\section*{Long-wavelength structure factors of a binary fluid}

A homogeneous binary fluid holds on average $N_1$ atoms of species 1 and $N_2$ atoms of species 2 in a volume $V$. Write $N=N_1+N_2$, $c=N_1/N$ and $\rho=N/V$, with $0<c<1$. For wavevectors $\mathbf q\neq 0$ define
\begin{equation}
n_i(\mathbf q)=\sum_{j\in i}e^{-i\mathbf q\cdot\mathbf r_j},\qquad
n=n_1+n_2,\qquad
C=\frac{(1-c)\,n_1-c\,n_2}{N}.
\label{eq:modes}
\end{equation}
The Bhatia--Thornton structure factors are
\begin{equation}
S_{NN}=\frac{\langle|n|^2\rangle}{N},\qquad
S_{NC}=\mathrm{Re}\,\langle n^{*}C\rangle,\qquad
S_{CC}=N\langle|C|^2\rangle .
\label{eq:def}
\end{equation}

The fluid is taken to be one stable phase with integrable pair correlations, and $V\to\infty$ is taken before $q\to0$. The limits $S(0)$ are then fluctuations in a large open region: replace $n_i(\mathbf q)$ by $\Delta N_i$, the deviation of the number of atoms of species $i$ from its mean $N_i$. From here on, $N_i$, $N$ and $V$ refer to this region. Cover each solution until you have answered its prediction question.

\subsection*{Problem 1. Two useful coordinates}

Express $\Delta N_1$ and $\Delta N_2$ through $\Delta N=\Delta N_1+\Delta N_2$ and $\Delta C$. Then find the three limits for an ideal gas mixture, in which the two numbers are independent Poisson variables.

\textbf{Solution.} Definition \eqref{eq:modes} gives $N\Delta C=(1-c)\Delta N_1-c\,\Delta N_2$. Substituting $\Delta N_2=\Delta N-\Delta N_1$ yields
\begin{equation}
\Delta N_1=c\,\Delta N+N\Delta C,\qquad
\Delta N_2=(1-c)\,\Delta N-N\Delta C .
\label{eq:inverse}
\end{equation}
Thus $\Delta N$ adds atoms at the mean composition, while $\Delta C$ exchanges one species for the other.

\emph{Predict:} will the ideal mixture couple these two coordinates?

A Poisson variable has a variance equal to its mean, so $\langle\Delta N_1^2\rangle=cN$, $\langle\Delta N_2^2\rangle=(1-c)N$ and $\langle\Delta N_1\Delta N_2\rangle=0$. Therefore
\begin{equation}
\begin{aligned}
S_{NN}(0)&=c+(1-c)=1,\\
S_{NC}(0)&=(1-c)c-c(1-c)=0,\\
S_{CC}(0)&=(1-c)^2c+c^2(1-c)=c(1-c).
\end{aligned}
\end{equation}
They are uncoupled, and $c(1-c)$ is the ideal reference for concentration fluctuations.

\subsection*{Problem 2. From fluctuations to thermodynamics}

The region exchanges heat and both species with a reservoir at temperature $T$ and chemical potentials $\mu_1,\mu_2$. Relate the covariances of $\Delta N_1,\Delta N_2$ to derivatives of the chemical potentials, and express those derivatives through quantities defined at fixed pressure.

\textbf{Solution.} The grand partition function is a sum over the atom numbers, weighted by $e^{(\mu_1n_1+\mu_2n_2)/k_BT}$. Differentiating its logarithm twice gives
\begin{equation}
\langle\Delta N_i\Delta N_j\rangle
=k_BT\left(\frac{\partial N_i}{\partial\mu_j}\right)_{T,V}
=k_BT\,(A^{-1})_{ij},\qquad
A_{ij}=\left(\frac{\partial\mu_i}{\partial N_j}\right)_{T,V}.
\label{eq:cov}
\end{equation}

\emph{Predict:} adding an atom at fixed volume changes two things. Which two?

It changes the composition and the pressure. Let $v_i=(\partial V/\partial N_i)_{T,p}$ be the partial atomic volumes and $\kappa_T=-V^{-1}(\partial V/\partial p)_{T,N_1,N_2}$ the compressibility. The Maxwell relation $(\partial\mu_i/\partial p)_{T,N_1,N_2}=v_i$ and the cyclic rule $(\partial p/\partial N_j)_{T,V}=v_j/(V\kappa_T)$ give
\begin{equation}
A_{ij}=\left(\frac{\partial\mu_i}{\partial N_j}\right)_{T,p}
+\frac{v_iv_j}{V\kappa_T}.
\label{eq:convert}
\end{equation}

For the first term write $G=N g(c)$ at fixed $T,p$. Since $\partial c/\partial N_1=(1-c)/N$ and $\partial c/\partial N_2=-c/N$,
\begin{equation}
\mu_1=g+(1-c)g',\qquad \mu_2=g-c\,g'.
\label{eq:mu}
\end{equation}
Differentiating once more, the terms in $g'$ cancel and
\begin{equation}
\left(\frac{\partial\mu_i}{\partial N_j}\right)_{T,p}
=\frac{g''}{N}\,u_iu_j,\qquad u_1=1-c,\quad u_2=-c .
\label{eq:uu}
\end{equation}

\subsection*{Problem 3. The three limits}

Find coordinates in which $A$ is diagonal, and read off the structure factors.

\textbf{Solution.} Form the quadratic expression
\begin{equation}
\sum_{ij}A_{ij}\Delta N_i\Delta N_j
=\frac{g''}{N}\Big(\sum_iu_i\Delta N_i\Big)^2
+\frac{1}{V\kappa_T}\Big(\sum_iv_i\Delta N_i\Big)^2 .
\end{equation}
The first bracket is $N\Delta C$.

\emph{Predict:} what does the second bracket become in terms of $\Delta N$ and $\Delta C$?

Let $v=cv_1+(1-c)v_2$, which equals $V/N$ by Euler's theorem, and let $\delta=(v_1-v_2)/v$. Relation \eqref{eq:inverse} turns the second bracket into $vY$, with
\begin{equation}
Y=\Delta N+N\delta\,\Delta C .
\end{equation}
The expression is now $Ng''(\Delta C)^2+v^2Y^2/(V\kappa_T)$, without a cross term. Stability supplies $g''>0$ and $\kappa_T>0$, so $A$ can be inverted. A linear change of coordinates transforms the covariance matrix along with $A^{-1}$, hence
\begin{equation}
\langle(\Delta C)^2\rangle=\frac{k_BT}{Ng''},\qquad
\langle Y\Delta C\rangle=0,\qquad
\langle Y^2\rangle=\frac{k_BT\,V\kappa_T}{v^2}=N\rho k_BT\kappa_T .
\end{equation}

Insert $\Delta N=Y-N\delta\,\Delta C$ into \eqref{eq:def}. With $Ng''=(\partial^2G/\partial c^2)_{T,p,N}$, the result is
\begin{equation}
\boxed{
\begin{aligned}
S_{CC}(0)&=\frac{Nk_BT}{(\partial^2G/\partial c^2)_{T,p,N}},\\
S_{NC}(0)&=-\delta\,S_{CC}(0),\\
S_{NN}(0)&=\theta+\delta^2S_{CC}(0),\qquad \theta=\rho k_BT\kappa_T .
\end{aligned}}
\label{eq:BT}
\end{equation}
The term $\theta$ comes from compression at fixed composition. The term $\delta^2S_{CC}(0)$ arises because exchanging atoms of unequal partial volume changes how many fit into the region.

\subsection*{Problem 4. The regular solution}

At fixed $T$ and $p$, let
\begin{equation}
g=c\,g_1+(1-c)g_2+k_BT\,[c\ln c+(1-c)\ln(1-c)]+w\,c(1-c),
\end{equation}
where $g_1,g_2$ belong to the pure liquids and $w$ does not depend on $c$. Find $S_{CC}(0)$.

\textbf{Solution.} \emph{Predict:} does a negative $w$ raise or lower the concentration fluctuations?

Two derivatives remove the linear terms and leave
\begin{equation}
g''=\frac{k_BT}{c(1-c)}-2w ,
\end{equation}
so that
\begin{equation}
S_{CC}(0)=\frac{c(1-c)}{1-2c(1-c)\,w/k_BT}.
\label{eq:regular}
\end{equation}
A negative $w$ makes the denominator larger than one and lowers the fluctuations below $c(1-c)$. A positive $w$ raises them.

\subsection*{Problem 5. Activities in place of a free-energy model}

The activity $a_1$ is defined by $\mu_1=\mu_1^{\circ}(T,p)+k_BT\ln a_1$, with the pure liquid as reference. Obtain $S_{CC}(0)$ from $a_1(c)$ at fixed $T,p$.

\textbf{Solution.} \emph{Predict:} the curvature of $G$ is a second derivative. How many derivatives of $\ln a_1$ are needed?

One is enough, since $\mu_1$ already contains a first derivative of $G$. Equation \eqref{eq:mu} gives $d\mu_1/dc=(1-c)g''$, and therefore
\begin{equation}
S_{CC}(0)=\frac{1-c}{d\ln a_1/dc}.
\label{eq:activity}
\end{equation}
With the activity coefficient $\gamma_1=a_1/c$ this becomes
\begin{equation}
S_{CC}(0)=\frac{c(1-c)}{1+c\,m},\qquad m=\frac{d\ln\gamma_1}{dc}.
\label{eq:gamma}
\end{equation}
The ideal part is now explicit, and the data have to supply only the slope $m$.

For the regular solution, \eqref{eq:mu} applied to $w\,c(1-c)$ gives
\begin{equation}
\ln\gamma_1=\frac{w}{k_BT}(1-c)^2 .
\label{eq:regtest}
\end{equation}
Its slope is $m=-2(1-c)w/k_BT$, which returns \eqref{eq:regular}. Equation \eqref{eq:regtest} is also a test: the ratio $\ln\gamma_1/(1-c)^2$ must be the same at all compositions.

\subsection*{Problem 6. What small-angle scattering records}

Let an atom of species $i$ scatter with a real amplitude $f_i$ that does not depend on its surroundings. Find the scattered intensity per atom, $I(0)$, in the limit $q\to0$.

\textbf{Solution.} The total amplitude is $f_1n_1+f_2n_2$. With $\bar f=cf_1+(1-c)f_2$ it equals $\bar f\,n+(f_1-f_2)NC$, and so
\begin{equation}
I(0)=\bar f^{\,2}S_{NN}(0)+2\bar f(f_1-f_2)S_{NC}(0)+(f_1-f_2)^2S_{CC}(0).
\end{equation}

\emph{Predict:} can concentration fluctuations be invisible even when $f_1\neq f_2$?

Inserting \eqref{eq:BT} completes a square:
\begin{equation}
I(0)=\bar f^{\,2}\theta+\left(\frac{f_1v_2-f_2v_1}{v}\right)^2S_{CC}(0).
\label{eq:I}
\end{equation}
They are invisible when $f_1/v_1=f_2/v_2$, for then an exchange of atoms at constant pressure leaves the scattering amplitude per volume unchanged.

\subsection*{Problem 7. A model Cu--Sn melt}

Consider a model melt at $1400$ K with Cu as species 1 and Sn as species 2. The Cu activities in the table are invented readings that play the part of measured data. The partial atomic volumes are assumed to be $13$ \AA$^3$ for Cu and $28$ \AA$^3$ for Sn, and the compressibility is assumed to be $0.015$ GPa$^{-1}$. All results below belong to this model.

(a) Find $S_{CC}(0)$ at the three inner compositions. (b) Test the regular solution. (c) Find $S_{NC}(0)$ and $S_{NN}(0)$ at $c=0.7$. (d) Find $I(0)$ there.

\textbf{Solution (a).} \emph{Predict:} $\ln\gamma_1$ rises with $c$ in the table. On which side of $c(1-c)$ must $S_{CC}(0)$ lie?

A positive $m$ in \eqref{eq:gamma} places it below. Estimate $m$ at each inner point from its two neighbours, as the difference of $\ln\gamma_1$ divided by the difference of $c$:

\begin{center}
\begin{tabular}{cccccc}
$c$ & $a_1$ & $\ln\gamma_1$ & $\ln\gamma_1/(1-c)^2$ & $m$ & $S_{CC}(0)$\\
\hline
$0.5$ & $0.268$ & $-0.624$ & $-2.49$ & -- & --\\
$0.6$ & $0.377$ & $-0.465$ & $-2.90$ & $1.63$ & $0.121$\\
$0.7$ & $0.520$ & $-0.297$ & $-3.30$ & $1.58$ & $0.0996$\\
$0.8$ & $0.690$ & $-0.148$ & $-3.70$ & $1.28$ & $0.0790$\\
$0.9$ & $0.864$ & $-0.0408$ & $-4.08$ & -- & --
\end{tabular}
\end{center}

Divided by $c(1-c)$, the three results are $0.505$, $0.474$ and $0.494$. Relative to the ideal mixture, the fluctuations are weakest at the middle composition of the three.

The slope can be checked at the middle point with all five readings. For equal spacing $h$ and points numbered 0 to 4, the derivative of the quartic through them is
\begin{equation}
m=\frac{\ln\gamma_1^{(0)}-8\ln\gamma_1^{(1)}+8\ln\gamma_1^{(3)}-\ln\gamma_1^{(4)}}{12h}.
\end{equation}
It gives $S_{CC}(0)=0.0982$, which differs from the two-neighbour estimate by $1.4$ percent. The two-neighbour value is kept below.

\textbf{Solution (b).} The fourth column should be constant and equal to $w/k_BT$. Instead it becomes steadily more negative with $c$, so no single $w$ reproduces the readings.

\emph{Predict:} suppose $w$ is nevertheless fitted to the one reading at $c=0.7$. Will \eqref{eq:regular} return the value in the table?

It returns $0.0880$, which is lower than $0.0996$. The fit matches the value of $\ln\gamma_1$ at that point, whereas $S_{CC}(0)$ depends on its slope. The regular form has the slope $1.98$ there, and the readings give $1.58$.

The plot below shows $S_{CC}(0)$ against $c$ for the ideal mixture, for the regular solution with $w/k_BT=-3.30$ from the reading at $c=0.7$, and for the three two-neighbour estimates in the table. The estimates lie well below the ideal curve. They also lie above the fitted regular solution, but the gap narrows as $c$ increases and almost closes at $c=0.8$.

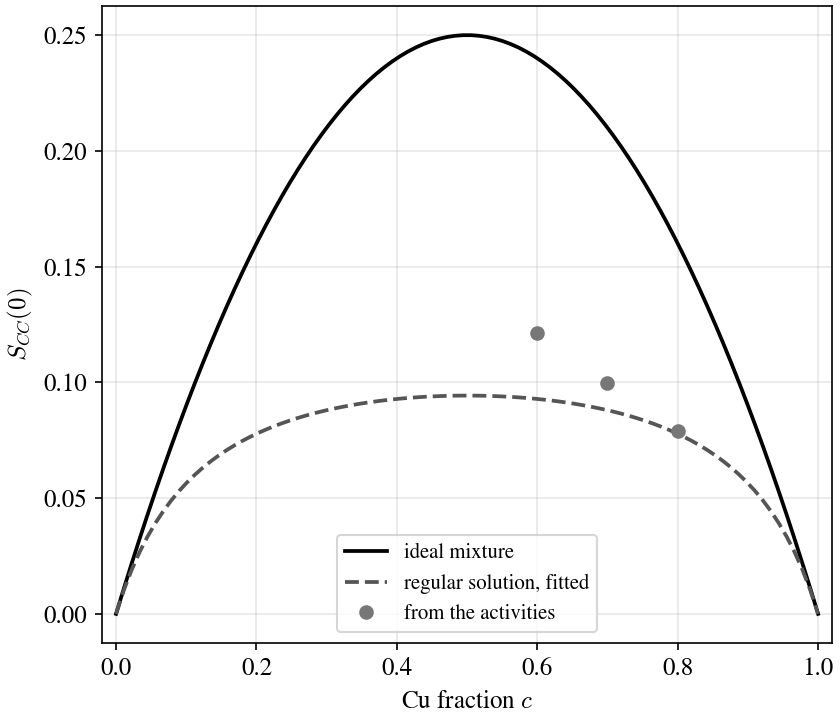

\textbf{Solution (c).} \emph{Predict:} the model's Cu atom has the smaller partial volume. What is the sign of $S_{NC}(0)$?

The mean atomic volume is $v=17.5$ \AA$^3$ and $\delta=-0.857$. A region enriched in Cu therefore holds more atoms, and the correlation is positive:
\begin{equation}
S_{NC}(0)=-\delta\,S_{CC}(0)=0.0854.
\end{equation}
The compression term is $\theta=0.0166$ and the exchange term is $\delta^2S_{CC}(0)=0.0732$. Their sum is
\begin{equation}
S_{NN}(0)=0.0897.
\end{equation}
In this model most of the number fluctuation comes from the exchange of atoms of unequal volume, and the smaller part from compression.

\textbf{Solution (d).} Take as assumed amplitudes the atomic numbers, $f_1=29$ and $f_2=50$, in units of the amplitude of one electron.

\emph{Predict:} does the exchange of atoms dominate $I(0)$ as it dominates $S_{NN}(0)$?

The contrast factor $(f_1v_2-f_2v_1)/v$ is $9.26$, while $\bar f=35.3$. Equation \eqref{eq:I} then gives a compression term of $20.6$ and a concentration term of $8.53$, so that
\begin{equation}
I(0)=29.2
\end{equation}
in squared electron units per atom. The order is reversed: the species with the larger amplitude also has the larger volume, and the two differences partly cancel in the contrast factor.